## Appendix: Power laws of internal photoemission from heavily doped n-type silicon into SiO₂

### Problem

Light passes through a thin gate and is absorbed in heavily doped n-type silicon next to an SiO₂ film. Some excited electrons cross the interface barrier into the oxide conduction band. The yield $Y$ is the number of electrons emitted into the oxide per absorbed photon.

**Data and conventions**

| Quantity | Symbol | Value | Origin |
|---|---|---|---|
| temperature | $T$ | 300 K | given |
| conduction-electron density | $n$ | 2 × 10²⁰ cm⁻³ | given |
| photon energies of two readings | $h\nu_1,\ h\nu_2$ | 3.5 eV, 4.0 eV | given |
| silicon band gap at 300 K | $E_g$ | 1.12 eV | compiled value, Wing 2021 |
| density-of-states mass, all valleys together | $m_d$ | 1.1 free-electron masses | assumed |
| barrier above the silicon conduction-band edge | $\Phi_c$ | 3.2 eV | assumed |
| yield slope, conduction electrons | $A$ | 2 × 10⁻⁴ eV⁻¹ | assumed |
| yield coefficient, valence electrons | $A_v$ | 5 × 10⁻³ eV⁻³ | assumed |

The model rests on these premises:

1. The silicon bands are flat up to the interface, and the conduction band is parabolic. The gap is taken as unchanged by doping.
2. $\Phi_c$ is the height of the barrier maximum at the oxide field in use, and this field is held fixed.
3. One photon raises one electron by $h\nu$. All conduction electrons have the same chance of being excited and of reaching the interface without energy loss. This chance does not depend on $h\nu$ in the range considered.
4. An electron that reaches the interface with energy $s$ above the barrier maximum escapes with probability $P=Cs$ for $s\ge 0$, and with probability zero for $s<0$. The constant $C$ has the unit eV⁻¹.
5. The valence band is full. The energy distribution of its excited electrons rises linearly below its top.

**Questions**

(a) Derive the power law that follows when the excited-electron distribution rises as the $q$-th power of the energy below its top. Find the exponents for a metal, a valence band with linear onset, and a narrow conduction-band population.

(b) Find the Fermi energy and the mean energy of the conduction electrons, both measured from the conduction-band edge.

(c) Find the yield law of the conduction electrons for $h\nu\ge\Phi_c$, its extrapolated threshold, and the yields at the two photon energies. Show how the law changes close to the true threshold at zero temperature.

(d) Find the barriers that would be inferred from the same two yields if the exponent were taken as 2 or 3.

(e) Find the photon energy at which valence electrons begin to contribute, and the energy at which their contribution equals that of the conduction electrons.

### Solution

#### (a) Folding the distribution with the escape probability

**Origin of the linear escape law.** Consider excited electrons with isotropic directions in a parabolic, isotropic final band. Let their kinetic energy be $B+s$, and let escape require a kinetic energy of at least $B$ in the motion normal to the interface. An electron moving at angle $\theta$ to the normal escapes if

$$
(B+s)\cos^2\theta\ge B,\qquad \cos\theta>0 .
$$

The fraction of all directions that satisfies this condition is

$$
P=\frac12\left(1-\sqrt{\frac{B}{B+s}}\right)
=\frac{s}{4B}\left(1-\frac{3s}{4B}+\dots\right).
$$

The first term is linear in $s$, with $C=1/(4B)$. Premise 4 adopts this linear form at all energies used below and leaves $C$ as a parameter.

**Power-law distribution.** Let $u$ be the energy of an excited electron below the top of the distribution. Let $\varphi$ be the barrier measured from the highest occupied initial level, so that the top lies at

$$
x=h\nu-\varphi
$$

above the barrier maximum. The number of electrons reaching the interface, per absorbed photon and per unit energy, is taken as $D_q u^q$ with $q>-1$. An electron at depth $u$ has the excess energy $x-u$. For $x\ge0$,

$$
Y=C D_q\int_0^x u^q(x-u)\,du
= C D_q\left(\frac{x^{q+2}}{q+1}-\frac{x^{q+2}}{q+2}\right),
$$

and therefore

$$
\boxed{Y=\frac{C D_q}{(q+1)(q+2)}\,(h\nu-\varphi)^{q+2}}
$$

The exponent is $p=q+2$. One power comes from the escape probability, and $q+1$ powers come from the growing number of electrons above the barrier.

- **Metal.** At zero temperature, with a constant density of excited electrons below the top, $q=0$. Then $p=2$ and $Y=\tfrac12CD_0x^2$.
- **Valence band with linear onset.** Here $q=1$, so $p=3$ and $Y=\tfrac16CD_1x^3$.
- **Narrow population.** Suppose that $M$ electrons per absorbed photon reach the interface within a band of width $w$ below the top. Once $x\ge w$, every one of them lies above the barrier, and

$$
Y=CM\,(x-\langle u\rangle),
$$

where $\langle u\rangle$ is their mean depth. The number of electrons above the barrier no longer grows, so the single power of the escape probability remains and $p=1$.

The narrow case is also the limit $q\to-1$ of the general law at a fixed number of electrons. Setting $D_q=(q+1)M/w^{q+1}$ on $0<u<w$ keeps the total at $M$. For $0<x\le w$ the general law becomes

$$
Y=\frac{CM\,x^{q+2}}{(q+2)\,w^{q+1}}\;\longrightarrow\; CMx\qquad(q\to-1),
$$

because the distribution then contracts to its top.

#### (b) Fermi energy and mean energy

Let $\varepsilon$ be the energy of an electron above the conduction-band edge before excitation. Including spin, the density of states is

$$
g(\varepsilon)=\frac{1}{2\pi^2}\left(\frac{2m_d}{\hbar^2}\right)^{3/2}\sqrt{\varepsilon}.
$$

With $\eta=E_F/(k_BT)$ and the normalised Fermi–Dirac integrals

$$
\mathcal F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{y^j\,dy}{1+e^{y-\eta}},
$$

the electron density is

$$
n=N_c\,\mathcal F_{1/2}(\eta),\qquad
N_c=2\left(\frac{m_dk_BT}{2\pi\hbar^2}\right)^{3/2}.
$$

The thermal energy is $k_BT$ = 25.9 meV, and the effective density of states is $N_c$ = 2.90 × 10¹⁹ cm⁻³. Hence

$\mathcal F_{1/2}(\eta)=n/N_c$ = 6.91.

Numerical solution gives $\eta$ = 4.18, so that

$E_F=\eta k_BT$ = 108 meV.

The mean energy is the ratio of the integrals of $\varepsilon g f$ and $gf$, where $f$ is the Fermi–Dirac occupation. Since $\Gamma(5/2)/\Gamma(3/2)=3/2$,

$$
\langle\varepsilon\rangle=\frac32\,k_BT\,\frac{\mathcal F_{3/2}(\eta)}{\mathcal F_{1/2}(\eta)} .
$$

This gives $\langle\varepsilon\rangle$ = 81.2 meV.

At zero temperature the same density would fill the band up to

$$
w=\frac{\hbar^2(3\pi^2n)^{2/3}}{2m_d},
$$

which equals 113 meV. The mean energy would then be $3w/5$ = 68.0 meV, which is smaller than the value at 300 K.

#### (c) Yield of the conduction electrons

**Linear law.** After absorbing a photon, an electron has the excess energy

$$
s=h\nu+\varepsilon-\Phi_c .
$$

For $h\nu\ge\Phi_c$ this is non-negative for every $\varepsilon\ge0$. No electron is excluded from escape, and the average over the thermal distribution is

$$
\boxed{Y=A\left(h\nu-\varphi_1\right),\qquad \varphi_1=\Phi_c-\langle\varepsilon\rangle,\qquad A=CM}
$$

Under the stated premises this law is linear for $h\nu\ge\Phi_c$ at any temperature. At a given $\Phi_c$, temperature and doping enter the extrapolated threshold $\varphi_1$ through the mean energy. Its value is

$\varphi_1$ = 3.2 eV − 0.0812 eV = 3.119 eV.

The barrier measured from the Fermi level is

$\varphi_F=\Phi_c-E_F$ = 3.092 eV.

The linear extrapolation therefore lies above the Fermi-level barrier by $E_F-\langle\varepsilon\rangle$ = 26.9 meV.

The two yields follow by multiplying a slope in eV⁻¹ by an energy in eV:

| $h\nu$ (eV) | $h\nu-\varphi_1$ (eV) | $Y$ (electrons per absorbed photon) |
|---|---|---|
| 3.5 | 0.381 | 7.62 × 10⁻⁵ |
| 4.0 | 0.881 | 1.76 × 10⁻⁴ |

If the excess energy is measured from $\varphi_F$ instead, the mean logarithmic slope between the two readings is

$$
\bar p=\frac{\ln(Y_2/Y_1)}{\ln\left[(h\nu_2-\varphi_F)/(h\nu_1-\varphi_F)\right]} ,
$$

which equals 1.05. It exceeds 1 because $\varphi_F$ lies below the intercept of the straight line.

**Region near the true threshold.** At zero temperature the highest occupied level is at $\varepsilon=w$, and emission begins at $h\nu=\Phi_c-w$. Define

$$
t=\frac{h\nu-(\Phi_c-w)}{w}.
$$

For $0\le t\le1$, electrons with $\varepsilon\ge a=\Phi_c-h\nu=w(1-t)$ can escape. The normalised energy distribution is $\tfrac32\sqrt{\varepsilon}\,w^{-3/2}$, so

$$
\frac{Y}{A}=\frac{3}{2w^{3/2}}\int_a^w\sqrt{\varepsilon}\,(\varepsilon-a)\,d\varepsilon
=\frac{3w}{5}-a+\frac{2a^{5/2}}{5w^{3/2}} .
$$

In terms of $t$,

$$
Y=Aw\left[t-\frac25+\frac25(1-t)^{5/2}\right]\qquad(0\le t\le1),
$$

$$
Y=Aw\left(t-\frac25\right)\qquad(t\ge1).
$$

For small $t$ the first expression becomes $Y=\tfrac34Awt^2$. This is the exponent of a metal, because close to the threshold the photon probes the sharp Fermi edge and not the full width of the population. For $t\ge1$ the logarithmic slope is

$$
\frac{d\ln Y}{d\ln t}=\frac{t}{t-2/5}.
$$

It equals $5/3$ at $t=1$ and tends to 1 as $t$ grows. The population thus acts as narrow when the photon energy exceeds the threshold by many times $w$.

#### (d) Barriers inferred with the wrong exponent

A straight line through the two values of $Y^{1/p}$, plotted against photon energy, meets the energy axis at $\varphi_p$. With $r=Y_2/Y_1$,

$$
\frac{h\nu_2-\varphi_p}{h\nu_1-\varphi_p}=r^{1/p}
\quad\Longrightarrow\quad
\varphi_p=h\nu_1-\frac{h\nu_2-h\nu_1}{r^{1/p}-1}.
$$

Here $r$ = 2.31. The intercepts are:

| Exponent used | Intercept $\varphi_p$ (eV) | $\varphi_p-\varphi_1$ (eV) |
|---|---|---|
| 1 | 3.119 | 0 |
| 2 | 2.539 | −0.580 |
| 3 | 1.948 | −1.17 |

The sign of the error follows from the formula. Since $r>1$, a larger $p$ makes $r^{1/p}-1$ smaller. The subtracted term grows, and the inferred barrier falls.

#### (e) Onset of the valence-band contribution

The top of the valence band lies $E_g$ below the conduction-band edge. Its electrons face the barrier

$$
\Phi_v=\Phi_c+E_g,
$$

which equals 3.2 eV + 1.12 eV = 4.32 eV. Both readings lie below this energy, so the conduction electrons supply the whole yield there.

For $h\nu\ge\Phi_v$, the result of part (a) with $q=1$ adds a cubic term:

$$
Y=A(h\nu-\varphi_1)+A_v(h\nu-\Phi_v)^3,\qquad A_v=\frac{CD_1}{6}.
$$

The two contributions are equal when $z=h\nu-\Phi_v$ satisfies

$$
A_vz^3=A\left(z+E_g+\langle\varepsilon\rangle\right).
$$

The coefficients of $A_vz^3-Az-A(E_g+\langle\varepsilon\rangle)$ change sign once, so by Descartes' rule there is one positive root. It is $z$ = 0.400 eV, and the corresponding photon energy is

$h\nu$ = 4.32 eV + 0.400 eV = 4.72 eV.

Each contribution is then 3.20 × 10⁻⁴ electrons per absorbed photon.

The total yield follows the straight line of the conduction electrons up to $\Phi_v$ and then bends upward, as the cubic valence contribution sets in and overtakes the linear one at 4.72 eV. The curves show the total yield and its two parts against photon energy from $\Phi_c$ upward, for $T$ = 300 K, $n$ = 2 × 10²⁰ cm⁻³, $\Phi_c$ = 3.2 eV, $A$ = 2 × 10⁻⁴ eV⁻¹ and $A_v$ = 5 × 10⁻³ eV⁻³.

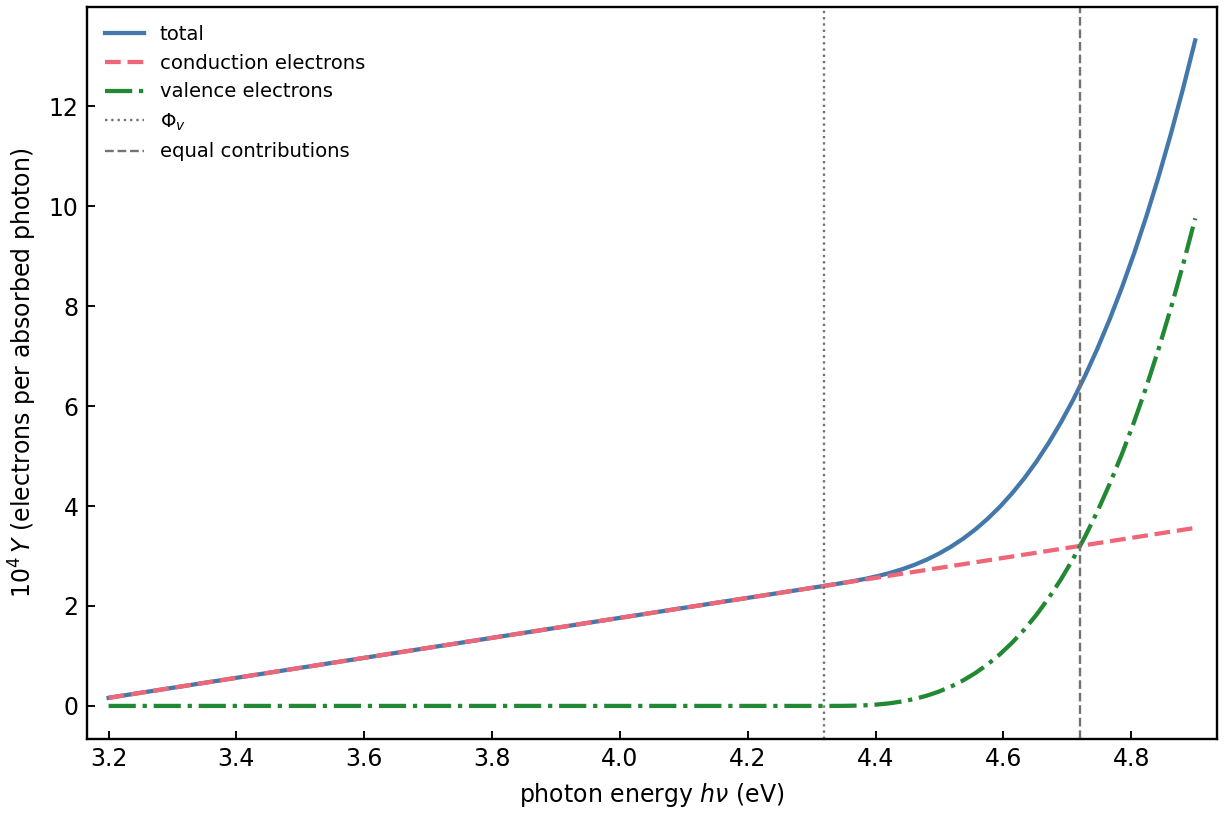

The two terms can be separated by extending the straight line measured between $\Phi_c$ and $\Phi_v$ and subtracting it from the yield above $\Phi_v$. The cube root of the remainder is linear in $h\nu$ and vanishes at $\Phi_v$. The two intercepts differ by

$$
\Phi_v-\varphi_1=E_g+\langle\varepsilon\rangle,
$$

which is 1.20 eV in this model. The separation of the intercepts therefore exceeds the band gap by the mean energy of the conduction electrons.

### Results

| Quantity | Model result |
|---|---|
| exponent, conduction electrons at $h\nu\ge\Phi_c$ | $p=1$ relative to $\varphi_1$ |
| extrapolated threshold $\varphi_1$ | 3.119 eV |
| Fermi-level barrier $\varphi_F$ | 3.092 eV |
| valence-band threshold $\Phi_v$, with $p=3$ | 4.32 eV |
| photon energy of equal contributions | 4.72 eV |